# Spike and Lorentzian from a random two-level surface

## Result and conventions

Terraces run along $x$ and lie on two levels, height $0$ (lower) and height $d$ (upper). Upper and lower terraces alternate. Their lengths are independent and exponentially distributed, with mean $A$ on the upper level and mean $B$ on the lower level.

Momentum transfer is $\mathbf q=\mathbf k_{\rm out}-\mathbf k_{\rm in}$, with component $q$ along $x$ and $q_z$ along the outward normal. Wave numbers include the factor $2\pi$. Angle brackets denote the average over surfaces. Abbreviations:

$$\varphi=q_zd,\qquad u=e^{-i\varphi},\qquad \theta=\frac{A}{A+B},\qquad \kappa=\frac1A+\frac1B .$$

The specular beam is treated kinematically. Every element $dx$ scatters with the same strength, apart from the phase set by its height:

$$F(q)=\int f(x)\,e^{-iqx}\,dx,\qquad f=u\ \text{(upper)},\quad f=1\ \text{(lower)}.$$

The profile $S(q)$ is the mean of $|F|^2$ per mean length of the surface, in the limit of a long surface, at fixed $q_z$. Weights are integrals over $dq/2\pi$, so the total weight is $1$ because $|f|^2=1$.

**Claim.**

$$S(q)=2\pi G\,\delta(q)+(1-G)\,\frac{2\kappa}{q^2+\kappa^2},\qquad G=1-2\theta(1-\theta)(1-\cos\varphi).$$

The Lorentzian falls to half its central value at $|q|=\kappa$. Hence its half-width at half-maximum is

$$\boxed{\kappa=\frac1A+\frac1B}$$

It contains no $q_z$. The vertical momentum transfer enters through $\varphi$ in the weights $G$ and $1-G$. When $\cos\varphi=1$ the Lorentzian has weight zero and there is no diffuse width to read.

## Route 1: height correlation along the line

**Step 1. Rate equation.** An exponential length has no memory: given that an upper terrace has reached $x$, it ends within $dx$ with probability $dx/A$, whatever its length so far. For a lower terrace the probability is $dx/B$. Let $p(x)$ be the probability of finding the upper level at $x$. Then

$$\frac{dp}{dx}=-\frac pA+\frac{1-p}{B}=-\kappa\,p+\frac1B .$$

The stationary value is $1/(\kappa B)=A/(A+B)=\theta$. The solution is

$$p(x)=\theta+[p(0)-\theta]\,e^{-\kappa x},\qquad x\ge0 .$$

The two rates of leaving add. This sum is the origin of the half-width.

**Step 2. Probability of unequal heights.** Start on the upper level, $p(0)=1$. The probability of the lower level at distance $x$ is

$$1-p(x)=(1-\theta)(1-e^{-\kappa x}).$$

Start on the lower level, $p(0)=0$. The probability of the upper level is

$$p(x)=\theta(1-e^{-\kappa x}).$$

The starting point is upper with probability $\theta$ and lower with probability $1-\theta$. Both ordered pairs therefore have the same joint probability,

$$P_{\uparrow\downarrow}=P_{\downarrow\uparrow}=\theta(1-\theta)(1-e^{-\kappa x}).$$

**Step 3. Correlation function.** Define $C(x)=\langle f^*(x_0)f(x_0+x)\rangle$. Equal heights contribute $1$. The two unequal pairs contribute $u$ and $u^*$ with equal probability, and $u+u^*=2\cos\varphi$. Thus

$$C(x)=1-2P_{\uparrow\downarrow}+2P_{\uparrow\downarrow}\cos\varphi
=1-2\theta(1-\theta)(1-\cos\varphi)(1-e^{-\kappa x}).$$

The result is real. Since $C(-x)=C^*(x)$, negative distances follow by replacing $x$ with $|x|$:

$$C(x)=G+(1-G)\,e^{-\kappa|x|}.$$

At $x=0$ this is $1$. At large distance it tends to $G$: there $p$ tends to $\theta$ from either starting level, so the heights are independent, and what remains is the squared modulus of the mean scattering factor, $|\theta u+1-\theta|^2=G$.

**Step 4. Transform.** On a stretch of length $L$, the double integral for $|F|^2$ depends on the separation of its two points. A separation $x$ occurs over a length $L-|x|$, so

$$\frac{\langle|F_L|^2\rangle}{L}=\int_{-L}^{L}\left(1-\frac{|x|}{L}\right)C(x)\,e^{-iqx}\,dx .$$

The constant part of $C$ gives

$$G\,L\left[\frac{\sin(qL/2)}{qL/2}\right]^2 .$$

This peak has weight $G$ for every $L$. It contracts to $q=0$ as $L\to\infty$, so its limit is $2\pi G\,\delta(q)$. The decaying part is integrable, and its limit is

$$(1-G)\int_{-\infty}^{\infty}e^{-\kappa|x|}e^{-iqx}\,dx
=(1-G)\left[\frac1{\kappa+iq}+\frac1{\kappa-iq}\right]
=(1-G)\frac{2\kappa}{\kappa^2+q^2}.$$

The sum is the claimed profile. ∎

## Route 2: waves from individual terraces

This route uses no rate equation and no height correlation function. It adds the waves from whole terraces and averages over their lengths.

**Step 1. Amplitude of $N$ pairs.** Let the surface start at $x_1=0$ and contain $N$ pairs. Pair $m$ has an upper terrace of length $a_m$ starting at $x_m$, followed by a lower terrace of length $b_m$. Write $f=1+(u-1)\chi$, with $\chi=1$ on upper terraces and $\chi=0$ elsewhere. For $q\ne0$,

$$F_N=R_N+\frac{u-1}{iq}D_N,\qquad
D_N=\sum_{m=1}^{N}e^{-iqx_m}\left(1-e^{-iqa_m}\right).$$

$R_N$ is the integral of $e^{-iqx}$ over the whole surface, and $|R_N|\le2/|q|$. This bound does not grow with $N$.

**Step 2. Averages over lengths.** Define

$$\alpha=\langle e^{-iqa}\rangle,\qquad \beta=\langle e^{-iqb}\rangle .$$

A term of $|D_N|^2$ with equal indices has mean

$$\left\langle|1-e^{-iqa}|^2\right\rangle=2\,\mathrm{Re}(1-\alpha).$$

Now take terraces $m$ and $n=m+k$ with $k\ge1$. Their phase difference contains $a_m$, then $b_m$, then $k-1$ complete pairs. Terrace $m$ gives

$$\left\langle(1-e^{iqa_m})e^{-iqa_m}\right\rangle=\alpha-1 .$$

The lengths between the two upper terraces give $\beta(\alpha\beta)^{k-1}$, and terrace $n$ gives $1-\alpha$. The cross term is therefore

$$-(1-\alpha)^2\beta(\alpha\beta)^{k-1}.$$

There are $N-k$ such terms, each accompanied by its complex conjugate.

**Step 3. Sum.** For $q\ne0$ the exponential lengths have $|\alpha\beta|<1$. The factor $(N-k)/N$ tends to $1$ for each $k$, and the geometric series converges. Hence

$$\frac{\langle|D_N|^2\rangle}{N}\to
2\,\mathrm{Re}\left[(1-\alpha)-\frac{(1-\alpha)^2\beta}{1-\alpha\beta}\right]
=2\,\mathrm{Re}\,\frac{(1-\alpha)(1-\beta)}{1-\alpha\beta}.$$

The last equality uses $1-\alpha\beta-(1-\alpha)\beta=1-\beta$.

The term $R_N$ drops out: $|R_N|^2/N$ tends to zero, and by the Cauchy–Schwarz inequality its cross term with $D_N$ is at most of order $N^{1/2}/N$. The mean length is $N(A+B)$, and $|u-1|^2=2(1-\cos\varphi)$. So for $q\ne0$

$$S(q)=\frac{4(1-\cos\varphi)}{(A+B)\,q^2}\,
\mathrm{Re}\,\frac{(1-\alpha)(1-\beta)}{1-\alpha\beta}.$$

**Step 4. Insert the exponential lengths.** Here

$$\alpha=\int_0^\infty\frac{e^{-a/A}}{A}e^{-iqa}\,da=\frac1{1+iqA},\qquad
\beta=\frac1{1+iqB}.$$

Multiply numerator and denominator by $(1+iqA)(1+iqB)$:

$$\frac{(1-\alpha)(1-\beta)}{1-\alpha\beta}
=\frac{(iqA)(iqB)}{(1+iqA)(1+iqB)-1}
=\frac{-q^2AB}{iq(A+B)-q^2AB}
=\frac{q}{q-i\kappa}.$$

Its real part is $q^2/(q^2+\kappa^2)$. The factor $q^2$ cancels:

$$S(q)=\frac{4(1-\cos\varphi)}{A+B}\,\frac1{q^2+\kappa^2},\qquad q\ne0 .$$

This is a Lorentzian of half-width $\kappa$. From the definitions, $\theta(1-\theta)\kappa=1/(A+B)$. The prefactor is therefore $2\kappa(1-G)$, as in Route 1.

**Step 5. Find the spike from the missing weight.** Parseval's theorem gives, for each surface,

$$\int|F_N|^2\frac{dq}{2\pi}=\int|f|^2dx=\text{length of the surface}.$$

After averaging and division by $N(A+B)$, the total weight is $1$ for every $N$. The diffuse part carries

$$\int_{-\infty}^{\infty}\frac{4(1-\cos\varphi)}{A+B}\,\frac1{q^2+\kappa^2}\,\frac{dq}{2\pi}
=\frac{2(1-\cos\varphi)}{(A+B)\kappa}
=2\theta(1-\theta)(1-\cos\varphi).$$

The remainder must be located. Fix $Q>0$. For $|q|\ge Q$,

$$|\alpha\beta|\le\rho=\left[(1+Q^2A^2)(1+Q^2B^2)\right]^{-1/2}<1 ,$$

so $\langle|D_N|^2\rangle/N\le4+8/(1-\rho)$ for all $N$. With the bound on $R_N$, the profile at every $N$ lies below a constant times $1/q^2$. By dominated convergence no weight escapes to large $q$, and the weight in $|q|\ge Q$ tends to that of the Lorentzian there. The rest lies in $|q|<Q$. Letting $Q\to0$ leaves a spike at $q=0$ of weight

$$1-2\theta(1-\theta)(1-\cos\varphi)=G. \qquad ∎$$

Expansion of the square gives $G=|\theta u+1-\theta|^2$. The spike weight is the squared modulus of the mean scattering factor.

## What each route assumes

**Both routes**

- Kinematic scattering, with equal strength per length on both levels and no extra wave from step edges.
- Two levels, sharp steps, and terraces that vary along one direction.
- Independent exponential lengths, with the same means along the whole surface.
- Coherent addition over a length that tends to infinity.
- Fixed $q_z$ while $q$ is scanned.

**Route 1** uses the exponential law at the first line. Absence of memory turns the surface into a two-state Markov process, and one decay constant follows. The start point is drawn from the stationary state.

**Route 2** uses independence first and the exponential law in Step 4. Its formula with $\alpha$ and $\beta$ also holds for other independent lengths with finite means, at each $q$ where $|\alpha\beta|<1$.

**A test of the exponential premise.** Take $A=B$, and let each length be the sum of two independent exponential lengths of mean $A/2$. The mean is still $A$. With $y=qA/2$,

$$\alpha=\beta=\frac1{(1+iy)^2},\qquad
\mathrm{Re}\,\frac{1-\alpha}{1+\alpha}=\frac{y^2(2+y^2)}{4+y^4},$$

$$S(q)=\frac{A(1-\cos\varphi)}{2}\,\frac{2+y^2}{4+y^4},\qquad q\ne0 .$$

Setting the derivative with respect to $y^2$ to zero gives $y^4+4y^2-4=0$, so $y^2=2\sqrt2-2$. The diffuse part now has two maxima beside the spike, at $|q|=2y/A$. They are higher than the diffuse level at $q\to0$ by the factor 1.21. The means alone do not fix the profile; the Lorentzian rests on the exponential law.

Exponential lengths give a single diffuse maximum at the centre, whereas the two-part lengths of the same mean give a dip there between two maxima at $|q|A=$ 1.82. The diffuse parts are plotted for $A=B$, divided by $A(1-\cos\varphi)$, with the spike at $q=0$ left out. Towards the centre the Lorentzian is twice as high as the other profile, and far out in the wings the two curves merge.

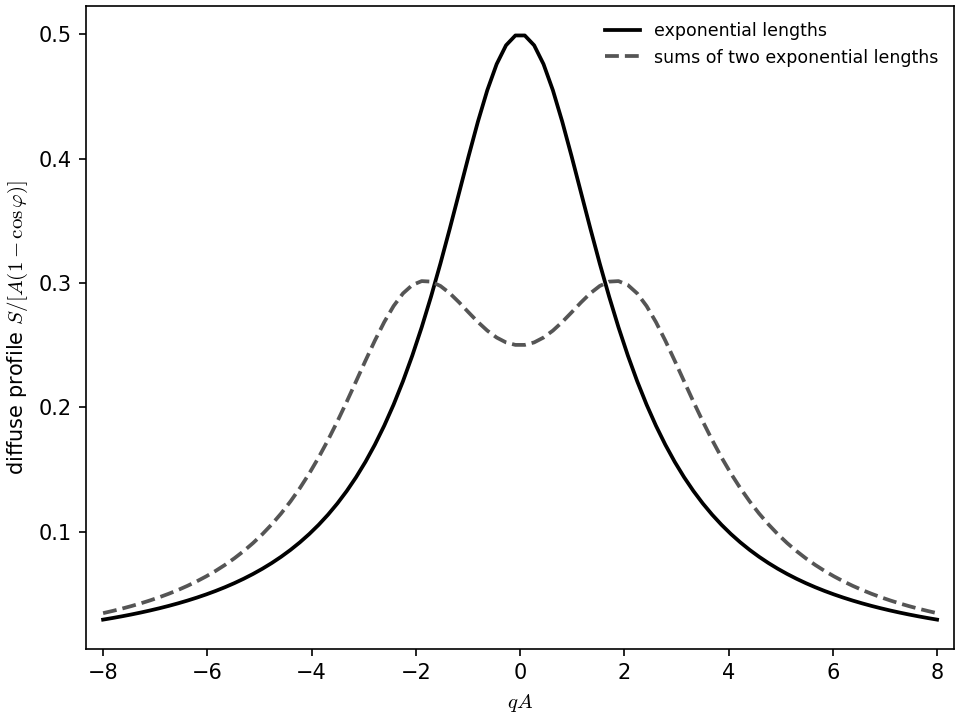

**Lengths on a lattice.** Let the surface consist of cells of width $s$, each scattering as a single point at its centre instead of uniformly along its width. Let a terrace end after each cell with probability $s/A$ or $s/B$. The mean lengths are again $A$ and $B$. The deviation of $p$ from $\theta$ is multiplied per cell by

$$r=1-\frac sA-\frac sB .$$

For $0<r<1$, the factor $e^{-\kappa|x|}$ becomes $r^{|n|}$, and the diffuse shape is

$$\sum_{n=-\infty}^{\infty}r^{|n|}e^{-iqsn}
=\frac{1-r^2}{(1-r)^2+4r\sin^2(qs/2)} .$$

It falls to half its central value at

$$q_{1/2}=\frac2s\arcsin\frac{1-r}{2\sqrt r},$$

provided the argument does not exceed $1$. As $s\to0$ at fixed $A$ and $B$, $q_{1/2}\to\kappa$. The half-width on the lattice is likewise free of $q_z$.

## Numbers for a model wiring-metal surface

Consider a model (001) metal surface with $A=$ 8 nm and $B=$ 8 nm. Its step height is assumed to be $d=$ 0.18 nm. Electrons arrive along the normal, and the detector scans the exit angle $\vartheta$ about the specular beam. All values below belong to this model.

**Half-width.** $\kappa=$ 0.250 nm⁻¹. The full width at half-maximum is 0.500 nm⁻¹. The phase correlation decays over $1/\kappa=$ 4 nm, half the mean terrace length, since the two equal rates of leaving, $1/A$ and $1/B$, add.

**Energies.** At $\vartheta=0$, $q_z=2k$ and $\varphi=2kd$. With electron mass $m_e$, the vacuum energy is

$$E=\frac{\hbar^2}{2m_e}\left(\frac{\varphi}{2d}\right)^2 .$$

For comparison, take a second surface with $A=$ 12 nm and $B=$ 6 nm. It has the same $\kappa$.

| $\varphi$ | $E$ (eV) | $G$, first surface | $G$, second surface | Lorentzian half-width (nm⁻¹) |
|---|---|---|---|---|
| $4\pi$ | 46.4 | 1 | 1 | no diffuse part |
| $9\pi/2$ | 58.8 | 1/2 | 5/9 | 0.250 |
| $5\pi$ | 72.5 | 0 | 1/9 | 0.250 |

Down the table the weight moves from the spike to the Lorentzian, while the half-width in $q$ stays put. At $\varphi=5\pi$ the first surface has no spike: its two levels cover equal lengths and cancel in the mean. On the second surface the levels cover unequal lengths, and a spike survives.

**Angle.** From $q=k\sin\vartheta$, the half-maximum at $\varphi=5\pi$ lies at $\vartheta=$ 0.328°. The half-width in angle depends on $k$, although the half-width in $q$ does not. Between the centre and this angle, $q_z=k(1+\cos\vartheta)$ falls, and $\varphi$ changes by 1.29 × 10⁻⁴ rad. The derivation sets this change to zero.

**Cell width.** With an assumed $s=$ 0.26 nm, the lattice formula gives $q_{1/2}=$ 0.259 nm⁻¹. This exceeds $\kappa$ by 3.4 percent.

**Finite resolution.** Let the instrument multiply $C(x)$ by $e^{-w|x|}$. Then

$$C(x)\,e^{-w|x|}=G\,e^{-w|x|}+(1-G)\,e^{-(\kappa+w)|x|}.$$

The spike becomes a Lorentzian of half-width $w$, and the diffuse part acquires half-width $\kappa+w$. Their difference is $\kappa$. The weights are unchanged. The ratio of central heights, spike to diffuse, is

$$\frac{G}{1-G}\,\frac{\kappa+w}{w}.$$

For an assumed $w=$ 0.02 nm⁻¹ and $\varphi=9\pi/2$, the first surface gives a ratio of 13.5.

## Recovering both mean lengths

The half-width alone gives $1/A+1/B$; the two surfaces in the table share it. A second datum is needed. At $\varphi$ equal to an odd multiple of $\pi$, the spike weight is

$$G_\pi=1-4\theta(1-\theta)=(1-2\theta)^2,\qquad
\theta=\frac{1\pm\sqrt{G_\pi}}2 .$$

The definitions then give

$$A=\frac1{\kappa(1-\theta)},\qquad B=\frac1{\kappa\theta}.$$

The two signs exchange $A$ and $B$. The profile is unchanged by this exchange at every $\varphi$, because $G$ contains the product $\theta(1-\theta)$ and $\kappa$ is a symmetric sum. Within the stated premises, the profile therefore yields the pair of mean lengths but not which one belongs to the upper level.